## Luttinger volume and Migdal jump

**Statement.** Take spin-degenerate electrons in one band at $T=0$, with $\hbar=1$, energies $\xi_{\mathbf k}$ measured from the chemical potential and $G(\mathbf k,z)=[z-\xi_{\mathbf k}-\Sigma(\mathbf k,z)]^{-1}$. Let $\Sigma=\delta\Phi/\delta G$ derive from a convergent Luttinger–Ward functional, be bounded and continuous on the imaginary axis and in $\mathbf k$, and be real at $z=0$. Then

$$n=2\int_{G(\mathbf k,0)>0}\frac{d^3k}{(2\pi)^3}.$$

At fixed $n$ the interaction cannot change this volume. $G$ can change sign at poles or zeros; bounded $\Sigma$ excludes zeros, so the boundary is the Fermi surface. If quasiparticles exist there, $n_{\mathbf k}$ drops across it by $Z_{\mathbf k}=[1-\partial_\omega\Sigma(\mathbf k,\omega)]^{-1}_{\omega=0}$.

**Model.** The question of large and small Fermi surfaces in CeRu$_2$Si$_2$ is posed here for a model Kondo lattice with a tetragonal cell $(a,c)$, one f electron and an assumed 0.5 conduction electrons per cell. A small surface counts the conduction electrons alone, the f electrons being localised and decoupled; a large one counts the f electron too. The assumed surface is an ellipsoid centred at $\mathbf k=0$, with $G(\mathbf k,0)>0$ inside. Its cut at $k_z=0$ fills an assumed fraction $f=$ 0.75 of the zone's cross-section $A_{BZ}$, and its half-height is $\kappa\pi/c$ with an assumed $\kappa=$ 0.5.

### Wrong attempt

*This attempt is wrong.* The cut at $k_z=0$ has area $A(0)=fA_{BZ}$. Hence the count per cell is

$$\nu=\frac{2}{A_{BZ}}\,\frac{c}{2\pi}\int_{-\pi/c}^{\pi/c}A(k_z)\,dk_z=\frac{2A(0)}{A_{BZ}}=2f,$$

or 1.50 electrons. This equals the conduction count plus one, so the surface is large.

**Symptom.** At $k_zc/\pi=$ 0.75 the cut is empty, and the same recipe gives zero electrons.

**Faulty line.** The second equality replaces $A(k_z)$ by $A(0)$ throughout the zone.

### Mended derivation

The density is
$$n=2\int\frac{d^3k}{(2\pi)^3}\int\frac{d\omega}{2\pi}\,e^{i\omega0^+}G(\mathbf k,i\omega),\qquad G=\partial_{i\omega}\ln G^{-1}+G\,\partial_{i\omega}\Sigma.$$

Shifting all fermion frequencies together leaves $\Phi$ unchanged, so $\int d^3k\,d\omega\,\Sigma\,\partial_{i\omega}G=0$. Integration by parts removes the second term of $G$ from $n$.

In the first term, $\operatorname{Im}G^{-1}(\mathbf k,i\omega)$ has the sign of $\omega$. The phase of $G^{-1}$ therefore changes by $\pm\pi$ for $G(\mathbf k,0)\gtrless0$, and the symmetric frequency integral gives $\pm\frac12$. The convergence factor adds $\frac12$, leaving 1 or 0. This proves the volume theorem.

Near the surface $G=Z_{\mathbf k}/(\omega-E_{\mathbf k})$ plus a part whose occupied weight is continuous. As $E_{\mathbf k}$ passes from negative to positive, the occupied weight loses $Z_{\mathbf k}$: this is the Migdal jump.

For the ellipsoid, set $u=k_zc/\pi$. Then $A=fA_{BZ}(1-u^2/\kappa^2)$ for $|u|<\kappa$ and zero beyond, so

$$\nu=\int_{-\kappa}^{\kappa}f\left(1-\frac{u^2}{\kappa^2}\right)du=\frac{4f\kappa}{3}.$$

This gives 0.500 electrons per cell, the conduction count: the surface is small.

**Size of the error.** The single cut overcounts by the factor $3/(2\kappa)=$ 3.00. The excess is 1.00 electron per cell, which is the difference between a large and a small surface in this model.

How does the count from a single cut depend on the height at which the cut is taken? The plot applies the recipe of the wrong attempt at each $k_z$, with $f=$ 0.75 and $\kappa=$ 0.5 held fixed, and marks the counts of the large and the small surface. The curve touches the large count only at the centre of the ellipsoid, falls through the small count and vanishes beyond the ellipsoid's tips; its average over the zone's height is the small count.

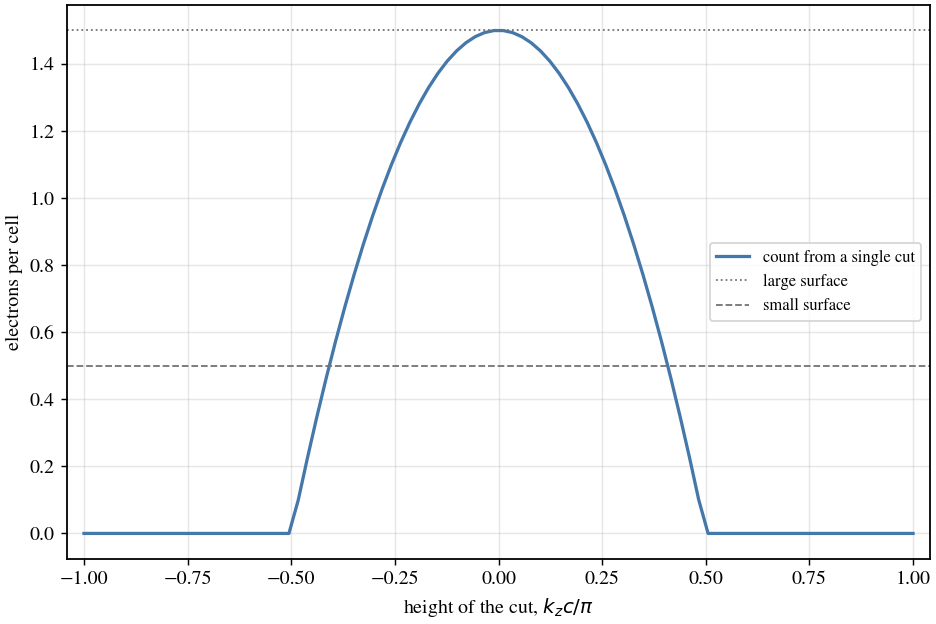

